# High-frequency noise of a diffusion diode

## Premises and conventions

I consider a p⁺n junction of area $A$ at a uniform temperature $T$. The neutral n region occupies $x\ge 0$, with $x=0$ at the edge of the depletion layer. The elementary charge is $q>0$, Boltzmann's constant is $k$, and the voltage $V$ and current $I$ are positive in the forward direction. I work with the number of holes per unit length, $P=Ap$, where $p$ is the hole density; its equilibrium value is $P_0=Ap_0$.

My premises are these.

1. **Long, one-sided junction.** The n region is uniform and extends to infinity. Holes carry the current across the junction, and electron injection into the p side is left out.
2. **Low injection.** The holes are nondegenerate and their density is far below the donor density. The electrons keep the region neutral without delay, and I set the electric field there to zero.
3. **Independent holes without memory.** Each hole diffuses with a constant coefficient $D$ and recombines with a constant probability $1/\tau$ per unit time, where $\tau$ is the minority lifetime. Holes are generated independently at the constant rate $P_0/\tau$ per unit length.
4. **Ideal depletion layer.** Holes cross it without delay, generation or recombination. They stay in quasi-equilibrium with the p side, which acts as a reservoir and fixes $P(0,t)=P_0e^{qV(t)/kT}$. I hold the edge $x=0$ fixed and represent the charge of the layer by a lossless capacitance $C_j$.
5. **No series resistance.** The terminal voltage is the junction voltage. The terminal current is $q$ times the hole flux at $x=0$, plus the current through $C_j$.

The noise I calculate is the short-circuit current noise: $V$ is held constant, so $C_j$ carries no current. Time dependence is $e^{i\omega t}$ with $\omega=2\pi f$. Spectra are one-sided,

$$S_I(f)=2\int_{-\infty}^{\infty}\langle\delta I(t)\,\delta I(0)\rangle\,e^{-i\omega t}\,dt ,$$

so that the variance is the integral of $S_I$ over $f\ge0$.

With $\Phi$ the number of holes passing a plane per unit time in the $+x$ direction, premises 2 and 3 give

$$\frac{\partial P}{\partial t}=-\frac{\partial\Phi}{\partial x}-\frac{P-P_0}{\tau}+\xi,\qquad \Phi=-D\frac{\partial P}{\partial x}+\eta. \tag{1}$$

Here $\xi(x,t)$ is the random part of generation minus recombination, and $\eta(x,t)$ is the random part of the diffusion flux. Both have zero mean.

## Mean current

Averaging (1) in the steady state gives $D\bar P''=(\bar P-P_0)/\tau$, where a prime means $d/dx$. I define the diffusion length $L=\sqrt{D\tau}$. The solution that is bounded at infinity and meets premise 4 is

$$\bar P(x)=P_0+P_1e^{-x/L},\qquad P_1=P_0\left(e^{qV/kT}-1\right). \tag{2}$$

The mean current is $I=-qD\bar P'(0)$. Using $D/L=L/\tau$, I obtain

$$I=\frac{qLP_1}{\tau}=I_0\left(e^{qV/kT}-1\right),\qquad I_0=\frac{qLP_0}{\tau}. \tag{3}$$

Adding the two currents expresses the boundary density through them:

$$I+I_0=\frac{qD\bar P(0)}{L}. \tag{4}$$

## Small-signal conductance

I add a voltage $\delta V e^{i\omega t}$ with $|\delta V|\ll kT/q$. Linearising premise 4 gives $\delta P(0)=\bar P(0)\,q\,\delta V/kT$. The average of (1) becomes $D\,\delta P''=(1/\tau+i\omega)\,\delta P$, and its bounded solution is

$$\delta P(x)=\delta P(0)\,e^{-sx/L},\qquad s=\sqrt{1+i\omega\tau}=a+ib, \tag{5}$$

where I take the root with $a>0$. The hole current at the edge is $qDs\,\delta P(0)/L$. With (4), and with the capacitive current added, the admittance is

$$Y=g_0\,s+i\omega C_j,\qquad g_0=\frac{q(I+I_0)}{kT}.$$

The capacitance contributes nothing to the real part, so the conductance is

$$g(f)=g_0\,\mathrm{Re}\sqrt{1+i2\pi f\tau}=g_0\,a. \tag{6}$$

Squaring $s$ gives $a^2-b^2=1$ and $2ab=\omega\tau$, while its modulus obeys $a^2+b^2=\sqrt{1+\omega^2\tau^2}$. Adding the first and the last of these relations gives

$$a=\sqrt{\frac{1+\sqrt{1+\omega^2\tau^2}}{2}},\qquad |s|^2=2a^2-1. \tag{7}$$

Thus $a=1$ at zero frequency, and $a$ increases monotonically with $f$.

## Strength of the two noise sources

To find the spectra of $\eta$ and $\xi$, I divide the n region into cells of length $\ell$ and let $\ell\to0$ afterwards. Cell $j$ holds $N_j=P_j\ell$ holes. Each hole hops to each neighbouring cell with probability $D/\ell^2$ per unit time. The expected net flux from cell $j$ to cell $j+1$ is then

$$\frac{D}{\ell^2}\left(N_j-N_{j+1}\right)=-D\,\frac{P_{j+1}-P_j}{\ell},$$

which reproduces the diffusion term of (1).

Each kind of event (a hop in one direction across one boundary, a generation or a recombination in one cell) forms a channel with an instantaneous rate $\nu$. By premise 3, a channel fires in a short time $dt$ with probability $\nu\,dt$, independently of the others. The number of events minus $\nu\,dt$ has zero mean whatever the past, and its variance is $\nu\,dt$ to first order in $dt$. These deviations are therefore uncorrelated between different times and between different channels. The random part of the event rate has the correlation function $\bar\nu\,\delta(t-t')$, and its one-sided spectrum is $2\bar\nu$. All the rates are constant or linear in the $N_j$, so the mean rates $\bar\nu$ follow from $\bar P$.

**Diffusion.** Two channels cross each boundary, one in each direction. Their mean fluxes subtract, but their spectra add because they are uncorrelated:

$$2\,\frac{D}{\ell^2}\left(\bar N_j+\bar N_{j+1}\right)=\frac{2D}{\ell}\left(\bar P_j+\bar P_{j+1}\right).$$

Different boundaries are uncorrelated. In the limit $\ell\to0$ the factor $\delta_{jj'}/\ell$ becomes $\delta(x-x')$, and the cross-spectrum is

$$S_\eta(x,x')=4D\,\bar P(x)\,\delta(x-x'). \tag{8}$$

**Generation and recombination.** In one cell the mean rates are $P_0\ell/\tau$ and $\bar P_j\ell/\tau$, so the net rate has the spectrum $2(\bar P_j+P_0)\ell/\tau$. The source $\xi$ is this rate per unit length, which divides the spectrum by $\ell^2$. The same limit gives

$$S_\xi(x,x')=\frac{2\left[\bar P(x)+P_0\right]}{\tau}\,\delta(x-x'). \tag{9}$$

The sources $\eta$ and $\xi$ are built from different channels and are uncorrelated with each other.

## Transfer of the sources to the terminals

I subtract the mean from (1) and take one Fourier component. Since $1/\tau+i\omega=s^2/\tau$,

$$\frac{s^2}{\tau}\,\delta P=-\delta\Phi'+\xi,\qquad \delta\Phi=-D\,\delta P'+\eta. \tag{10}$$

The voltage is constant, so premise 4 gives $\delta P(0)=0$. By premise 5 the quantity I need is $\delta I=q\,\delta\Phi(0)$. To extract it I use the weight

$$w(x)=e^{-sx/L},\qquad Dw''=\frac{s^2}{\tau}\,w,\qquad w(0)=1.$$

I multiply the first equation of (10) by $w$ and integrate over $x\ge0$. The boundary terms at infinity vanish because $w$ decays. One integration by parts gives

$$\frac{s^2}{\tau}\int_0^\infty w\,\delta P\,dx=\delta\Phi(0)+\int_0^\infty w'\,\delta\Phi\,dx+\int_0^\infty w\,\xi\,dx .$$

In the middle term I insert the second equation of (10) and integrate by parts again. The boundary term $Dw'(0)\,\delta P(0)$ is zero, which leaves

$$\int_0^\infty w'\,\delta\Phi\,dx=D\int_0^\infty w''\,\delta P\,dx+\int_0^\infty w'\,\eta\,dx .$$

The two integrals containing $\delta P$ cancel by the differential equation for $w$. With $w'=-sw/L$, the current fluctuation is

$$\delta I=q\int_0^\infty\left(\frac{s}{L}\,\eta-\xi\right)e^{-sx/L}\,dx. \tag{11}$$

An extra generated hole thus contributes to the reverse current with weight $w(x)$. A hop removes a hole at one point and adds it at a neighbouring point, so it enters through the gradient of $w$.

## The spectrum

A source with cross-spectrum $\sigma(x)\,\delta(x-x')$, acting through a kernel $K(x)$, produces the spectrum $\int|K|^2\sigma\,dx$, because the delta function collapses the double integral. In (11) the squared modulus of the exponential is $e^{-2ax/L}$. The two sources are uncorrelated, so $S_I=S_D+S_R$, with $S_D$ from diffusion and $S_R$ from generation and recombination.

For diffusion I use (8) and $D/L^2=1/\tau$, and then (2) and (3):

$$S_D=\frac{4q^2|s|^2}{\tau}\int_0^\infty\left(P_0+P_1e^{-x/L}\right)e^{-2ax/L}\,dx=4q|s|^2\left(\frac{I_0}{2a}+\frac{I}{2a+1}\right). \tag{12}$$

For generation and recombination I use (9):

$$S_R=\frac{2q^2}{\tau}\int_0^\infty\left(2P_0+P_1e^{-x/L}\right)e^{-2ax/L}\,dx=2q\left(\frac{I_0}{a}+\frac{I}{2a+1}\right). \tag{13}$$

I add these and substitute $|s|^2=2a^2-1$ from (7). The terms in $I_0$ give

$$\frac{2qI_0}{a}\left(|s|^2+1\right)=4qa\,I_0 .$$

The terms in $I$ give

$$2qI\,\frac{2|s|^2+1}{2a+1}=2qI\,\frac{4a^2-1}{2a+1}=2qI\,(2a-1).$$

The sum is $4qa(I+I_0)-2qI$. By (6), $qa(I+I_0)=kT\,g(f)$, and therefore

$$\boxed{\,S_I(f)=4kT\,g(f)-2qI,\qquad g(f)=\frac{q(I+I_0)}{kT}\,\mathrm{Re}\sqrt{1+i2\pi f\tau}\,} \tag{14}$$

This holds for either sign of the bias, at those currents and frequencies for which premises 1 to 5 are met. Separating the zero-frequency part with $4kTg_0=4q(I+I_0)$ gives the equivalent form

$$S_I(f)=2q(I+I_0)+2qI_0+4kT\left[g(f)-g_0\right]. \tag{15}$$

Since $I>-I_0$ and $a\ge1$, none of the three terms is negative.

## The three terms as current pulses

I now derive (15) a second way, by counting holes as they cross $x=0$. I use Carson's theorem: if pulses start at the times of a Poisson process of rate $r$ and have independent shapes with Fourier transforms $F(\omega)$, their noise spectrum is $2r\langle|F|^2\rangle$. By premises 4 and 5, each crossing is an instantaneous pulse of charge $+q$ or $-q$.

First I need the fate of a hole that starts at $x$. Let $u(x)$ be the average of $e^{-i\omega t}$, where $t$ is the time at which the hole first reaches $x=0$; a hole that recombines before arriving counts as zero. During a first short interval the hole hops right, hops left, recombines or stays, and the phase advances by $\omega\,dt$. Averaging over these outcomes gives

$$\frac{D}{\ell^2}\left[u(x+\ell)+u(x-\ell)-2u(x)\right]=\left(\frac1\tau+i\omega\right)u(x),\qquad u(0)=1 .$$

The bounded solution is $u(j\ell)=z^j$, where $z$ is the root with $|z|<1$ of

$$z+\frac1z-2=\left(\frac{s\ell}{L}\right)^2,\qquad z=1-\frac{s\ell}{L}+O(\ell^2).$$

As $\ell\to0$, $u(x)$ tends to the weight $w(x)$ of (11). At $\omega=0$, $u$ is the probability of reaching the junction. That probability is $z_0=1-\ell/L+O(\ell^2)$ from the first cell, and it tends to $e^{-x/L}$ from a fixed depth $x$.

The reservoir acts as a cell at $x=0$ with $\bar P(0)\ell$ holes on average. It sends holes into the first cell as a Poisson stream of rate $r=D\bar P(0)/\ell$, which by (4) equals $(I+I_0)L/(q\ell)$. Sorting independent holes by their fates divides a Poisson stream into independent Poisson streams, so I can add the spectra of three classes.

**Injected holes that recombine.** Their rate is $r(1-z_0)\to(I+I_0)/q$. Each gives one pulse $+q$, so their spectrum is $2q(I+I_0)$.

**Generated holes that reach the junction.** Their rate is $\int_0^\infty(P_0/\tau)\,e^{-x/L}dx=I_0/q$. Independent random delays leave a Poisson stream Poissonian. Each hole gives one pulse $-q$, so their spectrum is $2qI_0$.

**Injected holes that return.** Each gives a pulse $+q$ and, after a time $t$, a pulse $-q$. For this pair $F=q(1-e^{-i\omega t})$ and $|F|^2=2q^2(1-\cos\omega t)$. Averaged over all injected holes, with those that recombine counted as zero, $1-\cos\omega t$ becomes $z_0-\mathrm{Re}\,z$. The spectrum is

$$4q^2r\left(z_0-\mathrm{Re}\,z\right)\;\to\;4q(I+I_0)(a-1)=4kT\left[g(f)-g_0\right].$$

The three spectra are the three terms of (15). The returning holes carry no net charge and add no noise at zero frequency, where their two pulses cancel. At finite frequency the cancellation is incomplete, and these holes supply the whole frequency dependence of $S_I$.

## Consequences

**Equilibrium.** At $V=0$ the current is zero and (14) reduces to $S_I=4kT\,g(f)$. This is Nyquist's theorem for a two-terminal element in thermal equilibrium, in its classical form. I fixed the sources (8) and (9) by counting events, so the agreement is an independent check of their strengths.

**Low frequency.** Expanding (7) gives $a=1+\omega^2\tau^2/8+O(\omega^4\tau^4)$, and hence

$$S_I=2q(I+2I_0)+\tfrac12\,q(I+I_0)\,\omega^2\tau^2+O(\omega^4\tau^4).$$

The constant term is the shot noise of two independent, opposed currents $I+I_0$ and $I_0$.

**High frequency.** For $\omega\tau\gg1$, (7) gives $a\simeq\sqrt{\omega\tau/2}$, so the spectrum grows asymptotically as $\sqrt f$. By (13), $S_R$ decreases as $a$ increases, so the growth comes from the diffusion source. For $I\gg I_0$, (12) and (13) give

$$\frac{S_D}{S_I}=1-\frac{1}{4a^2-1},$$

which rises from $2/3$ at zero frequency towards 1.

**Reverse saturation.** As $I\to-I_0$, $g_0$ tends to zero and $S_I\to2qI_0$ at every frequency. No holes are injected in this limit, so none return.

**Noise temperature.** I define $T_n$ by $S_I=4kT_n\,g(f)$. Then (14) gives

$$T_n=T\left[1-\frac{I}{2a\,(I+I_0)}\right]. \tag{16}$$

Under forward bias $T_n$ lies between $T/2$ and $T$, and it approaches $T$ as the frequency increases.

## Numerical illustration

I take a model germanium diode with the lifetime $\tau=$ 10 µs, operated at $f=$ 1 MHz, $T=$ 300 K and a forward current $I=$ 0.1 mA. Its remaining parameters are assumed: the area is 1 mm², the hole diffusion coefficient 50 cm²/s, the equilibrium hole density 5.0 × 10¹⁰ cm⁻³ and the donor density 1.0 × 10¹⁶ cm⁻³. The results below belong to this model.

The diffusion length is $L=$ 224 µm. Equation (3) gives $I_0=$ 0.179 µA and a bias of 164 mV. The hole density at the depletion edge is 2.80 × 10¹³ cm⁻³, or 0.28 % of the donor density, which meets the low-injection condition of premise 2.

At the operating frequency $\omega\tau=$ 62.8, and (7) gives $a=$ 5.65. The conductance rises from $g_0=$ 3.88 mS to $g=$ 21.9 mS. The factor $e^{-2ax/L}$ that weights the sources decays over $L/2a=$ 19.8 µm. The terms of (15) are:

| Contribution | Expression | Spectrum (A²/Hz) |
|---|---|---|
| Injected holes that recombine | $2q(I+I_0)$ | 3.21 × 10⁻²³ |
| Generated holes that reach the junction | $2qI_0$ | 5.74 × 10⁻²⁶ |
| Injected holes that return | $4kT(g-g_0)$ | 2.99 × 10⁻²² |
| Total | $4kTg-2qI$ | 3.31 × 10⁻²² |

Divided by source according to (12) and (13), the total is 99.2 % diffusion noise and 0.8 % generation–recombination noise. The noise temperature (16) is 273 K, compared with 150 K at zero frequency.

The spectrum reaches twice its zero-frequency value when $4a(I+I_0)-2I=4(I+2I_0)$, that is, at $a=(3I+4I_0)/[2(I+I_0)]$. Since $\omega\tau=2ab=2a\sqrt{a^2-1}$, this occurs at 53.5 kHz. At 1 MHz the short-circuit noise current of the model diode is $\sqrt{S_I}=$ 18.2 pA/√Hz, and $S_I$ is 10.3 times the shot-noise value $2qI$.

The frequency $f$ is varied in the plot, which shows $S_I$ and the three terms of (15) for the model diode at fixed $I=$ 0.1 mA, $\tau=$ 10 µs and $T=$ 300 K. The injected holes that recombine set the low-frequency plateau, and the generated holes add a much smaller constant. The term of the returning holes rises as $f^2$ at first, equals the sum of the other two at the marked frequency of 53.5 kHz, and then dominates the spectrum as its growth slows towards $\sqrt f$.

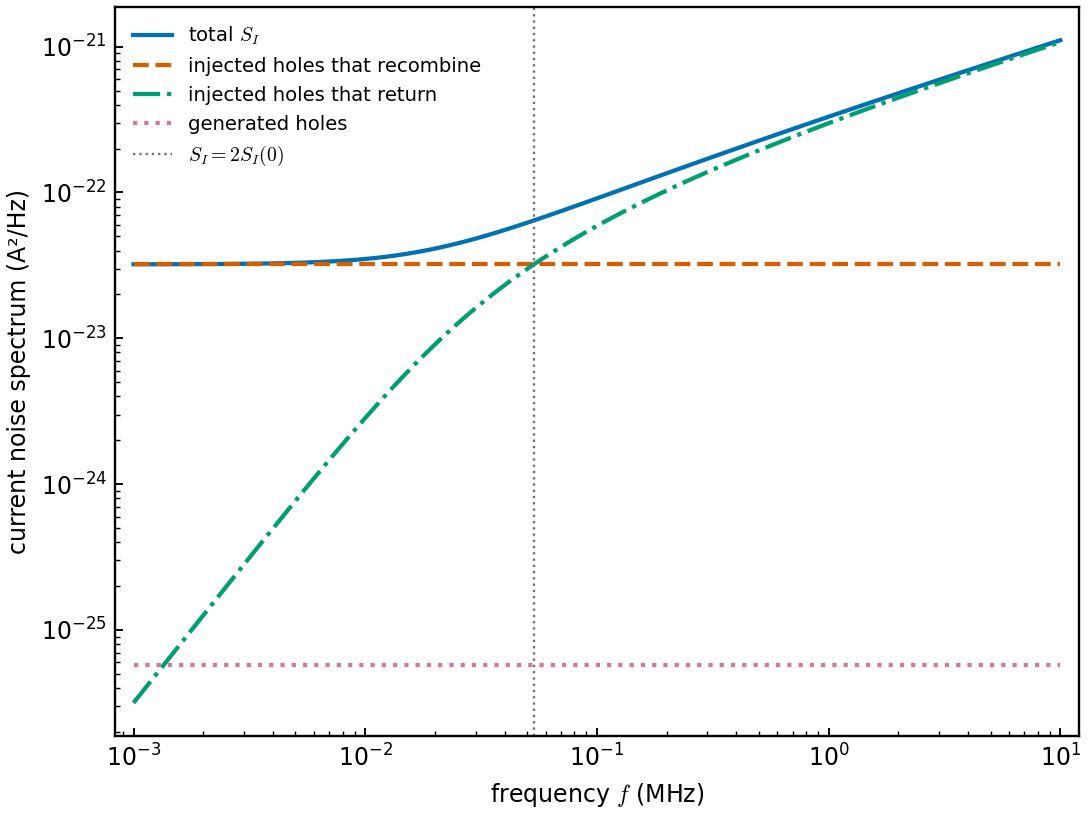

